\section*{The gap from a purification log}

\textbf{Student.} I have the log of a density-matrix purification for an all-electron water cluster, and I am to find from it the gap between occupied and virtual levels. But purification diagonalises nothing, so where does the gap enter?

\textbf{Lecturer.} It enters through the number of matrix products. Fix the model first. The closed-shell Fock matrix $F$ is real, symmetric and held fixed, in an orthonormal basis of $K$ functions, with eigenvalues $e_i$ in hartree. We want the projector on its $N$ occupied spatial orbitals. The chemical potential $\mu$ is taken to lie in the middle of the gap $\Delta$, so the nearest levels, which I call edge levels, have $|e_i-\mu|=\Delta/2$. Round-off in the matrix arithmetic is left out. The run is
\begin{equation}
D_0=\frac12+\frac{\mu-F}{2W},\qquad W=\max_i|e_i-\mu|,\qquad D_{n+1}=3D_n^2-2D_n^3,
\end{equation}
where a number stands for that multiple of the unit matrix. Each of these McWeeny steps costs two products, one for the square and one for the cube. The run stops at the first $n$ for which the residual
\begin{equation}
\tau_n=\mathrm{Tr}\,(D_n-D_n^2)
\end{equation}
is at most a tolerance $t$. Since $\mathrm{Tr}\,D_n^2$ is the sum of the squared matrix elements, this test costs no further product. What are your data?

\textbf{Student.} The model cluster has an assumed basis size $K=144$, an assumed $\mu=-0.16$ hartree, and an assumed O~1s level at $-20.6\pm0.05$ hartree, which is the level farthest from $\mu$. So $W=20.44\pm0.05$ hartree. The log was made for this exercise. With $t=1 \times 10^{-5}$ it stops at $n=14$, after $28$ products, and it lists three residuals rounded to two figures.

\begin{center}
\begin{tabular}{ccc}
$n$ & $\tau_n$ & largest rounding error \\ \hline
11 & $0.71$ & $0.005$ \\
13 & $0.0021$ & $5 \times 10^{-5}$ \\
14 & $1.1 \times 10^{-6}$ & $5 \times 10^{-8}$
\end{tabular}
\end{center}

\textbf{Lecturer.} Every $D_n$ is a polynomial in $F$, so each eigenvalue $x$ of $D_n$ moves independently of the others. Put $y=2x-1$ and $u=x(1-x)=(1-y^2)/4$. A level starts at $y=(\mu-e_i)/W$, which lies in $[-1,1]$, and one step is
\begin{equation}
y\mapsto g(y)=\frac{3y-y^3}{2},\qquad u\mapsto 3u^2+4u^3 .
\label{eq:maps}
\end{equation}
The second form follows by multiplying the new eigenvalue, $x^2(3-2x)$, by its complement, $(1-x)^2(1+2x)$. The function $g$ is odd and increasing on $[-1,1]$, and $g(y)>y$ for $0<y<1$. Hence occupied levels go to $y=1$, virtual levels go to $y=-1$, and the order of the $|y|$ is preserved. The edge levels therefore have the largest $u$ at every step. Write $y_n$ for their $|y|$ and $u_n$ for their $u$, so that $y_0=\Delta/(2W)$. The residual is the sum of $u$ over all levels, which gives
\begin{equation}
u_n\le\tau_n\le Ku_n .
\label{eq:sandwich}
\end{equation}

\textbf{Student.} The slope $g'(0)=3/2$ says that a step amplifies a small gap by $3/2$. But $y$ cannot exceed one, so that rate cannot describe the whole run.

\textbf{Lecturer.} Split the run in two. Suppose $\Delta<W$, and let $k$ be the first step with $y_k\ge1/2$, so that $y_k<g(1/2)=11/16$. From \eqref{eq:maps},
\begin{equation}
y_k=\frac{\Delta}{2W}\left(\frac32\right)^k\prod_{j=0}^{k-1}\left(1-\frac{y_j^2}{3}\right).
\end{equation}
Each of these steps multiplies $y$ by at least $11/8$, so the $y_j^2$ sum to less than the geometric series $\frac14/[1-(8/11)^2]$, which is below $3/5$. The product is at least $1-\frac13\sum_j y_j^2$ and thus lies between $4/5$ and $1$. It follows that
\begin{equation}
1\le\left(\frac32\right)^k\frac{\Delta}{W}<2 .
\end{equation}
For the second part use $u$. Because $u\le1/4$, its next value lies between $3u^2$ and $4u^2$. The bounds on $y_k$ give $3u_k>1/3$ and $4u_k\le3/4$, so after $l$ further steps
\begin{equation}
\frac13\left(\frac13\right)^{2^l}<u_{k+l}\le\frac14\left(\frac34\right)^{2^l}.
\end{equation}
By \eqref{eq:sandwich} the run has stopped once $2^l\ln(4/3)\ge\ln[K/(4t)]$, and it has not stopped while $2^l\ln3\le\ln[1/(3t)]$. Adding the two parts, we find that it takes $2n$ products with
\begin{equation}
n=\frac{\ln(W/\Delta)}{\ln(3/2)}+\log_2\ln\frac1t+c ,
\label{eq:count}
\end{equation}
where $c$ stays bounded as $\Delta/W$ and $t$ tend to zero at fixed $K$.

\textbf{Student.} Then I drop $c$, insert $n=14$ and get $\Delta=0.292$ hartree.

\textbf{Lecturer.} A bounded $c$ need not be small, and a change of $c$ by one changes your gap by a factor $3/2$. Invert the iteration itself. With $y=2\sin\theta$ we have $g=\sin3\theta$, so
\begin{equation}
g^{-1}(y)=2\sin\left(\tfrac13\arcsin y\right).
\end{equation}
Let $g^{-n}$ denote $n$ applications of this inverse. The gap for which the edge levels reach the value $u$ at step $n$ is
\begin{equation}
\Gamma_n(u)=2W\,g^{-n}\!\left(\sqrt{1-4u}\right),
\label{eq:back}
\end{equation}
a decreasing function of $u$. Your run stopped at step 14, so \eqref{eq:sandwich} gives $u_{14}\le t$. It did not stop at step 13, so $u_{13}>t/K$. At the central value of $W$ the count therefore says
\begin{equation}
\Gamma_{14}(t)=0.499\le\Delta<\Gamma_{13}(t/K)=0.940
\end{equation}
in hartree. Your value lies outside this interval.

\textbf{Student.} Its ends differ by a factor of $1.9$. The residuals should do better, but a cluster can have several levels at each edge, and I do not know how many contribute.

\textbf{Lecturer.} Make that number a second unknown. In the edge model, $m$ levels lie at the two edges together, and the contribution of all other levels to $\tau_{13}$ and $\tau_{14}$ is set to zero. Then $\tau_{13}=mu_{13}$ and $\tau_{14}=mu_{14}$, and $m$ cancels from the ratio:
\begin{equation}
r=\frac{\tau_{14}}{\tau_{13}}=3u_{13}+4u_{13}^2 .
\label{eq:ratio}
\end{equation}
Calling the positive root $\hat u$, we obtain both parameters:
\begin{equation}
\hat u=\frac{\sqrt{9+16r}-3}{8},\qquad m=\frac{\tau_{13}}{\hat u},\qquad \Delta=\Gamma_{13}(\hat u).
\label{eq:fit}
\end{equation}

\textbf{Student.} The data give $r=5.24 \times 10^{-4}$ and $\hat u=1.75 \times 10^{-4}$. Thirteen backward steps lead to $y_0=0.0152$, so $\Delta=0.620$ hartree and $m=12.0$. With this gap, \eqref{eq:count} holds with $c=1.85$. But I have sent two-figure numbers through thirteen nonlinear steps. Why should the third figure of $\Delta$ mean anything?

\textbf{Lecturer.} Carry the errors through, to first order in the errors. Logarithmic differentiation of \eqref{eq:ratio} gives
\begin{equation}
\delta\ln\hat u=\frac{\delta\ln\tau_{14}-\delta\ln\tau_{13}}{\kappa},\qquad \kappa=\frac{3+8\hat u}{3+4\hat u}.
\end{equation}
From $y_{13}^2=1-4\hat u$ we get $\delta\ln y_{13}=-(2\hat u/y_{13}^2)\,\delta\ln\hat u$. A forward step multiplies the relative error of $y$ by $yg'(y)/g(y)=3(1-y^2)/(3-y^2)$, and a backward step divides by that factor. The sensitivity of the gap is therefore
\begin{equation}
S=\frac{\partial\ln\Gamma_{13}}{\partial\ln\hat u}=-\frac{2\hat u}{y_{13}^2}\prod_{j=0}^{12}\frac{3-y_j^2}{3(1-y_j^2)}=-0.0774.
\end{equation}
Since \eqref{eq:back} is proportional to $W$, the two parameters respond as
\begin{equation}
\delta\ln\Delta=\delta\ln W+\frac{S}{\kappa}\left(\delta\ln\tau_{14}-\delta\ln\tau_{13}\right),
\end{equation}
\begin{equation}
\delta\ln m=\left(1+\frac1\kappa\right)\delta\ln\tau_{13}-\frac1\kappa\,\delta\ln\tau_{14}.
\end{equation}
The relative errors are at most $2.4\,\%$ in $\tau_{13}$, $4.5\,\%$ in $\tau_{14}$ and $0.24\,\%$ in $W$, and $\kappa=1.0002$. Adding the magnitudes of the terms gives the worst case within the edge model:
\begin{equation}
\Delta=(0.620\pm0.005)\ \text{hartree},\qquad m=12.0\pm1.1.
\end{equation}

\textbf{Student.} So the same data fix $\Delta$ to $0.8\,\%$ and $m$ to no better than $9\,\%$. What makes the difference?

\textbf{Lecturer.} By \eqref{eq:maps}, a forward step multiplies the relative error of $u$ by $(6+12u)/(3+4u)$, which is at least two. Each backward step thus at least halves it. After the conversion from $u$ to $y$, which $S$ includes, less than a tenth of the relative error of $\hat u$ reaches the gap. The multiplicity is read off at step 13 and receives that error in full.

The edge value $y_n$ is plotted against the step $n$ for the fitted $\Delta=0.620$ hartree and $W=20.44$ hartree. It starts at $y_0=0.0152$, stays close to $y_0(3/2)^n$ until it passes $1/2$ at step 9, and then levels off towards one. The fit uses steps 13 and 14, far out on this plateau, where a large relative change in $u$ is a very small one in $y$.

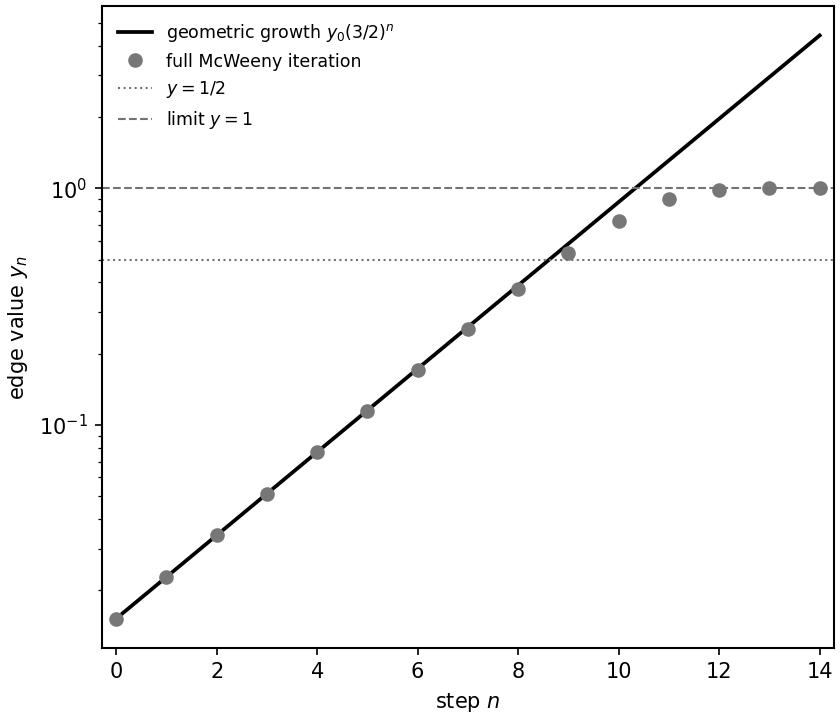

\textbf{Student.} I still distrust the model, because we fitted two parameters to two numbers. If those $m$ levels also made up $\tau_{11}$, it would be $mu_{11}=0.586$, and the log says $0.71$.

\textbf{Lecturer.} See first whether rounding can explain that. The prediction is $\tau_{13}u_{11}/u_{13}$, and $u_{11}/u_{13}$ falls as $u_{13}$ rises, because each step multiplies $u$ by the increasing function $3u+4u^2$. So the largest prediction comes from the largest $\tau_{13}$ and the smallest $\tau_{14}$ allowed. It is $0.633$, below the smallest allowed reading, $0.705$. Levels farther from $\mu$ do contribute at step 11.

\textbf{Student.} Then they contribute something at steps 13 and 14 as well, and your error bar does not cover that.

\textbf{Lecturer.} We can bound the gap without the edge model. Let $v_i$ be the value of $u$ for level $i$ at step 13, so that $v_i\le u_{13}$. For any spectrum,
\begin{equation}
\tau_{14}=\sum_i v_i\,(3v_i+4v_i^2)\le\tau_{13}\,(3u_{13}+4u_{13}^2).
\end{equation}
Hence $u_{13}\ge\hat u$, and the gap in \eqref{eq:fit} is an upper bound. The inequality $u_{14}\le\tau_{14}$ supplies a lower one:
\begin{equation}
\Gamma_{14}(\tau_{14})\le\Delta\le\Gamma_{13}(\hat u).
\end{equation}
With the residuals and $W$ moved to the ends of their intervals that widen this range, the gap lies between $0.556$ and $0.625$ hartree. If $\mu$ is in the gap but off its centre, the same argument bounds $2\min_i|e_i-\mu|$. That quantity is at most the gap, so the lower bound survives.

\textbf{Student.} The O~1s level starts at $y=1$ and adds nothing to any residual. It seems to play no part in the cost.

\textbf{Lecturer.} It sets $W$, and the edge levels start at $\Delta/(2W)$. Suppose the core levels were projected out, leaving the same edge levels and an assumed $W'=4.0$ hartree. Apart from the change in $c$, equation \eqref{eq:count} predicts a saving of
\begin{equation}
\frac{2\ln(W/W')}{\ln(3/2)}=8.0
\end{equation}
products. Iterating the edge model with the inferred $\Delta$ and $m$ gives $20$ products in place of $28$.

\textbf{Student.} The trace-correcting maps $X\mapsto X^2$ and $X\mapsto2X-X^2$ cost one product each. Would they not halve the count, and so resolve the gap more finely?

\textbf{Lecturer.} Both map eigenvalues in $[0,1]$ into $[0,1]$. With $\tau=\mathrm{Tr}\,(X-X^2)\ge0$,
\begin{equation}
\mathrm{Tr}\,X^2=\mathrm{Tr}\,X-\tau,\qquad \mathrm{Tr}\,(2X-X^2)=\mathrm{Tr}\,X+\tau ,
\end{equation}
so the trace is steered towards $N$ by choosing the first map when it is too large and the second otherwise. To get a rate, take as a premise that the two alternate, with the square first. A pair of products then acts on an eigenvalue as $h(x)=2x^2-x^4$, which is increasing on $[0,1]$, and
\begin{equation}
h(x)-x=x(1-x)(x^2+x-1).
\end{equation}
The interior fixed point and its slope are
\begin{equation}
x_*=\frac{\sqrt5-1}{2}=0.618,\qquad \lambda=4x_*(1-x_*^2)=6-2\sqrt5=1.53.
\end{equation}
Eigenvalues above $x_*$ go to one and those below go to zero. In the opposite order the fixed point is $1-x_*$, with the same slope. The start $X_0=x_*+(1-x_*)(\mu-F)/W$ has its spectrum in $[0,1]$ and places the edge levels at a distance $(1-x_*)\Delta/(2W)$ on either side of $x_*$.

\textbf{Student.} Each pair multiplies that distance by $\lambda$, up to a relative correction proportional to the distance, and those corrections sum geometrically as before. At fixed $t$ and $K$ the number of products is then $2\ln(W/\Delta)/\ln\lambda$ plus a bounded term.

\textbf{Lecturer.} Yes. A unit increase of $\ln(W/\Delta)$ costs $4.72$ products with the alternating maps and $4.93$ with McWeeny steps, so the leading term is smaller by $4.3\,\%$, far from a half. Read backwards, an uncertainty of two products in that term leaves the gap uncertain by a factor $\lambda=1.53$ in the one scheme and $3/2$ in the other.